The merging of the curves in panel (a) by $d\approx20L$ doesn't show that the linear law gets the surface contribution right there. It shows only that this contribution has become small on an axis running to 3. Look at the green dotted curve in (b) at the same thickness: it is near 0.8.

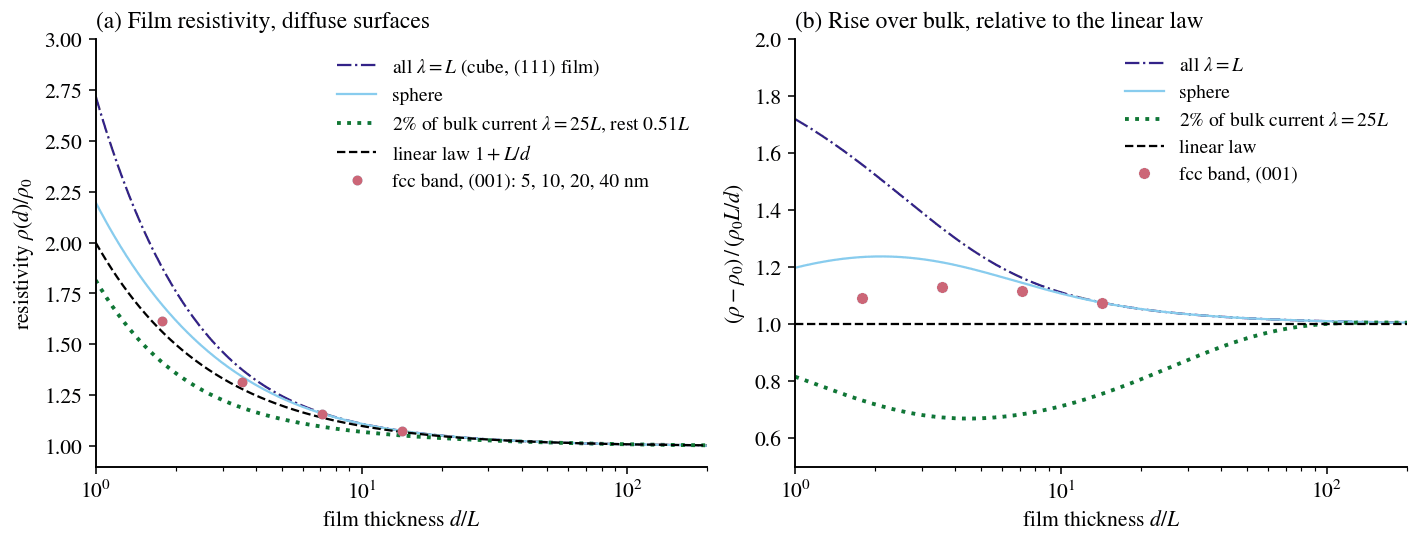

Here $\rho_0$ is the bulk resistivity, $\lambda$ is the distance a carrier travels along the film normal in one relaxation time, and $L$ is the average of $\lambda$ weighted by bulk current. At $d=20L$ the linear law predicts a rise of 5% over bulk. The green model gives $0.8\times5\%=4\%$. That gap is 1% of $\rho_0$, hidden in (a), but it is a fifth of the predicted effect.

The cause is the 2% of the current with $\lambda=25L$. To first order, diffuse surfaces remove a fraction $\lambda/d$ of each group's conductivity. For this group at $d=20L$, that means removing

$$0.02\times\frac{25}{20}=0.025$$

of the bulk conductivity. But the group carries only 0.020! The linear law is taking away more current than exists. The true loss saturates, so the green curve falls below 1.

So "thick" has to mean $d\gg\lambda$ for the longest paths that matter, not just $d\gg L$. In (b), green gets back to 1 only near $d\approx100L$, four times the long path.

There is a trap here if you fit data. Between about $3L$ and $8L$ the green curve is nearly flat, at just under 0.7. Films in that range would give a convincing straight line in $1/d$, even extrapolating close to $\rho_0$, yet the slope would be about 30% below $\rho_0L$. Straightness alone doesn't certify the slope.

The green curve is a constructed two-group case within semiclassical transport, not a particular metal. It shows what a small long-path minority can do, not how common one is.